The sink in silicon-etch chemiluminescence: what if it is not perfect?

1. MODEL AND CONVENTIONS

A remote NF₃ afterglow supplies F atoms to a Si wafer at 400 K. The wafer emits SiF₂. In the gas SiF₂ reacts with F, and a fraction of these reactions gives a photon.

Axis: x = 0 at the wafer, x = L at the sink. Fluxes toward larger x are positive.

Premises:
• One dimension, steady state, gas at the wafer temperature.
• SiF₂ density c(x), diffusion coefficient D, no gas flow along x.
• F density n uniform in x. D stays fixed when n is varied.
• SiF₂ is lost in the gas by reaction with F alone, at rate k n c per volume.
• J is the net SiF₂ flux from the wafer, J = j n with j constant.
• Each gas reaction yields y photons on average, y constant.

The emission per wafer area is then

E = y J P,

where P is the fraction of SiF₂ that reacts before it is lost at the sink. Define

b = √(D/(k n)),  u = L/b.

The length b falls as n^(−1/2), so u rises as n^(1/2).

The assumption under study: the sink is perfect, c(L) = 0.

2. WHERE THE ASSUMPTION ENTERS

Balance of diffusion and reaction:

D c″ = k n c, or c″ = c/b².

Two constants of integration need two boundary conditions. The wafer gives −D c′(0) = J. The sink gives the second, and this is where c(L) = 0 enters:

c₀(x) = (J b/D) sinh((L − x)/b) / cosh u.

The flux into the sink is −D c₀′(L) = J / cosh u. What does not reach the sink has reacted:

P₀ = 1 − sech u.

Limits:
• u → 0: P₀ → u²/2 = k n L²/(2D). With J = j n, E varies as n².
• u → ∞: P₀ → 1. E varies as n.

Now look at the sink plane. The flux J / cosh u is finite while the density is zero. A flux w c(L) with c(L) = 0 can be finite only if the transfer velocity w is infinite. Molecules have a finite mean speed, so w must be worked out.

3. A SINK WITH FINITE STICKING

Let a SiF₂ molecule that hits the sink plane stick with probability s and otherwise return unchanged. Stuck molecules do not come back.

Let z be the cosine between a molecule's velocity and the x axis. Take the angular density at the plane as isotropic plus one linear term,

(c/2)(1 + a z), −1 ≤ z ≤ 1,

with a the same for all speeds. With mean speed v = √(8 k_B T/(π m)), the one-way fluxes are

toward the sink: c v ∫₀¹ z(1 + a z)/2 dz = c v (1/4 + a/6),
away from it: c v (1/4 − a/6).

The net flux is their difference, c v a/3.

Reflection demands that the returning flux be (1 − s) times the arriving one:

1/4 − a/6 = (1 − s)(1/4 + a/6), so a = 3s/(2(2 − s)).

This closure imposes the balance of total fluxes, not the full angular distribution. The angular density stays nonnegative if a ≤ 1, that is, s ≤ 4/5. This range is kept below.

The net flux is therefore w c(L), with

w = s v/(2(2 − s)).

Define the length

δ = D/w = (4D/v)(1/s − 1/2).

The boundary condition that replaces c(L) = 0 is

c(L) = −δ c′(L).

Meaning of δ: the tangent to c(x) at the sink plane reaches zero a distance δ behind it. The perfect sink is δ = 0.

4. SOLUTION WITH THE NEW CONDITION

Write g = δ/b. The solution is

c(x) = (J b/D) [sinh((L − x)/b) + g cosh((L − x)/b)] / [cosh u + g sinh u].

Checks:
• Each term satisfies c″ = c/b².
• At x = 0, −D c′(0) = J.
• At x = L, c(L) = J δ/(D N) and −c′(L) = J/(D N), with N = cosh u + g sinh u. Their ratio is δ.

The flux lost at the sink is J/N, so

P = 1 − 1/(cosh u + g sinh u).

5. THE FIRST CORRECTION

Expand in g at fixed u:

1/(cosh u + g sinh u) = sech u − g sech u tanh u + …

The first correction to the reacted fraction is

ΔP = (δ/b) sech u tanh u.

It is positive: molecules sent back by the sink get another chance to react.

Compare the derivative of the perfect-sink result with respect to distance:

∂P₀/∂L = (1/b) sech u tanh u.

Hence ΔP = δ ∂P₀/∂L. To first order in δ, a sink with finite sticking acts as a perfect sink moved from L to L + δ.

Relative size, with y and J held fixed:

ΔE/E₀ = ΔP/P₀ = (δ/L) G(u),  G(u) = u tanh u/(cosh u − 1).

How far does the first order reach? Set q = g tanh u. Subtracting P₀ from the full P gives

P − P₀ = sech u · q/(1 + q) = ΔP/(1 + q).

The first-order term is too large by the factor 1 + q. It is a good estimate when q is small against 1.

6. THE CORRECTION CAN BE READ FROM THE SLOPE

Let M be the local exponent of the perfect-sink emission, M = d ln E₀/d ln n. One power of n comes from J. The rest comes from P₀ through u, which varies as n^(1/2):

M = 1 + (u/2) (dP₀/du)/P₀ = 1 + G(u)/2.

The same G appears, because P₀ depends on L and n through the one product L n^(1/2). Eliminating G:

ΔE/E₀ = 2 (M − 1) δ/L.

So:
• quadratic regime, M → 2: the relative correction tends to 2δ/L;
• linear regime, M → 1: it tends to zero.

Between these limits G falls steadily. Proof:

d ln G/du = 1/u − 1/sinh u − tanh u.

Multiply by the positive quantity u sinh u and use sinh²u = cosh²u − 1. The right side becomes

(sinh u − u cosh u) − u (1 − sech u).

For u > 0, tanh u < u makes the first bracket negative, and sech u < 1 makes the second term negative as well. So G decreases from 2 toward 0, and 2δ/L bounds the relative correction at every n. The bound also covers the full change P − P₀, which is smaller than ΔP.

7. THE QUADRATIC LIMIT WITHOUT EXPANSION IN δ

At fixed δ let n → 0. Reaction then barely disturbs the profile, which becomes a straight line:

c(x) → J (L − x + δ)/D.

The SiF₂ column above unit wafer area is

∫₀ᴸ c dx = (J/D)(L²/2 + L δ).

Multiplying by k n and dividing by J:

P → (k n L²/(2D)) (1 + 2δ/L).

The factor 1 + 2δ/L holds here for any δ, also one comparable with L. The emission still varies as n²; its coefficient has changed.

Two consequences:
• A rate constant k extracted from the quadratic coefficient under the perfect-sink assumption comes out too large by the factor 1 + 2δ/L.
• Let n× be the density at which the quadratic and linear asymptotes meet. Setting the limiting P equal to 1 gives

n× = 2D/(k L (L + 2δ)).

For δ = 0 this is 2D/(k L²). Imperfect sticking moves the crossover to lower F density.

8. SIZE IN THE AFTERGLOW

Inputs of the model:
• wafer and gas temperature: 400 K
• SiF₂ mass: 66.08 amu
• assumed diffusion coefficient: D = 100 cm²/s
• assumed distance to the sink: L = 3 cm
• assumed rate constant: k = 10⁻¹² cm³/s
• assumed sticking probability: s = 0.1

The results below belong to this model.

Mean speed: v = 358 m/s.
Extrapolation length: δ = 0.106 cm.
Largest relative correction: 2δ/L = 7.08 %.

Asymptotes meet at:
• perfect sink: n× = 2.22 × 10¹³ cm⁻³
• finite sticking: n× = 2.08 × 10¹³ cm⁻³

Four assumed F densities span the crossover. "First order" is (δ/L) G(u); "full" is P/P₀ − 1.

n (cm⁻³) | u = L/b | exponent M | first order (%) | full (%)
10¹² | 0.300 | 1.964 | 6.82 | 6.80
10¹³ | 0.949 | 1.723 | 5.12 | 4.99
10¹⁴ | 3 | 1.165 | 1.16 | 1.05
10¹⁵ | 9.49 | 1.001 | 0.0051 | 0.0038

Read down the table: as the exponent goes from near 2 to near 1, the correction dies out. In the linear regime nearly all SiF₂ reacts before it meets the sink, so the sink's quality has little left to act on.

The density at the sink plane is no longer zero. For the second row,

c(L)/c(0) = g/(sinh u + g cosh u) = 2.93 %.

The sticking probability sets the scale. With the other inputs unchanged, and two further assumed values of s:

s | δ (cm) | 2δ/L (%)
0.5 | 0.0168 | 1.12
0.1 | 0.106 | 7.08
0.02 | 0.553 | 36.9

In the last row the quadratic coefficient changes by more than a quarter. The perfect-sink formula then misstates the emission at low n, although its exponent there is still right.

The first-order correction (δ/L) G(u) visibly exceeds the full change P/P₀ − 1 near the crossover at s = 0.02, but hardly at s = 0.1. Both are plotted against the F density n, with T = 400 K, D = 100 cm²/s, L = 3 cm and k = 10⁻¹² cm³/s held fixed. For either s the correction levels off at low n and falls toward zero at high n.

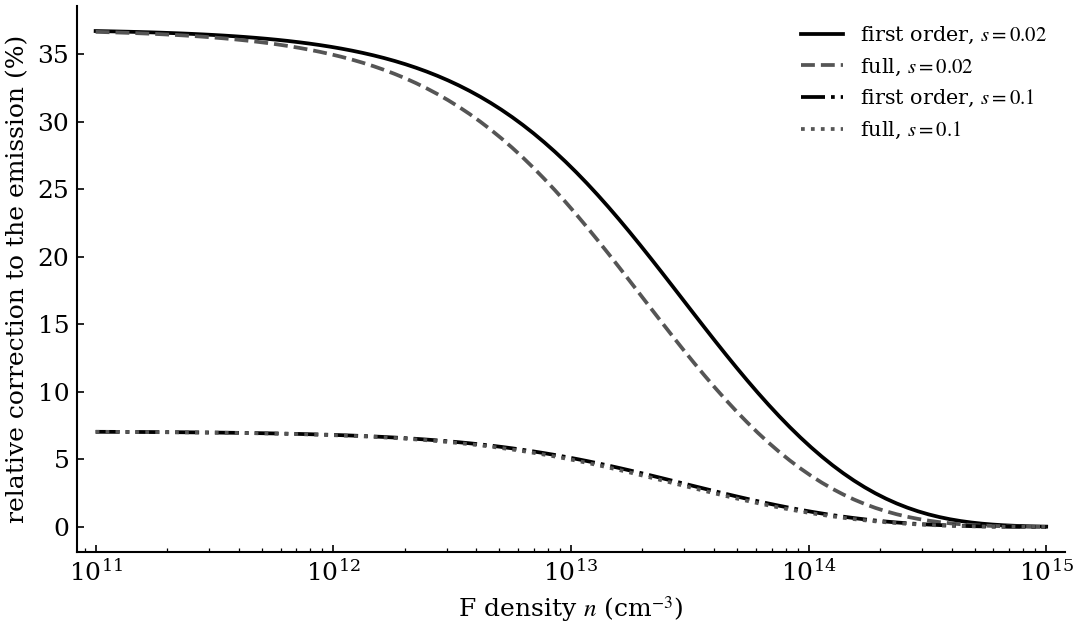

9. PROBLEM

Which sticking probability keeps the relative correction at or below 5 % for every n in this model?

Solution. The bound is 2δ/L. Set it equal to the tolerance t and insert δ:

(8D/(v L)) (1/s − 1/2) = t, so s = 1/(1/2 + t v L/(8D)).

Here s = 0.139. Any larger s up to 4/5 also meets the tolerance, because δ falls as s rises.

10. SUMMARY

• Perfect sink: P₀ = 1 − sech(L/b).
• Finite sticking: P = 1 − 1/(cosh(L/b) + (δ/b) sinh(L/b)).
• First correction: replace L by L + δ, with δ = (4D/v)(1/s − 1/2).
• Relative change of the emission: 2(M − 1)δ/L, with M the local exponent.
• The limits n² and n both survive. The quadratic coefficient grows by 1 + 2δ/L, and the linear one is unchanged.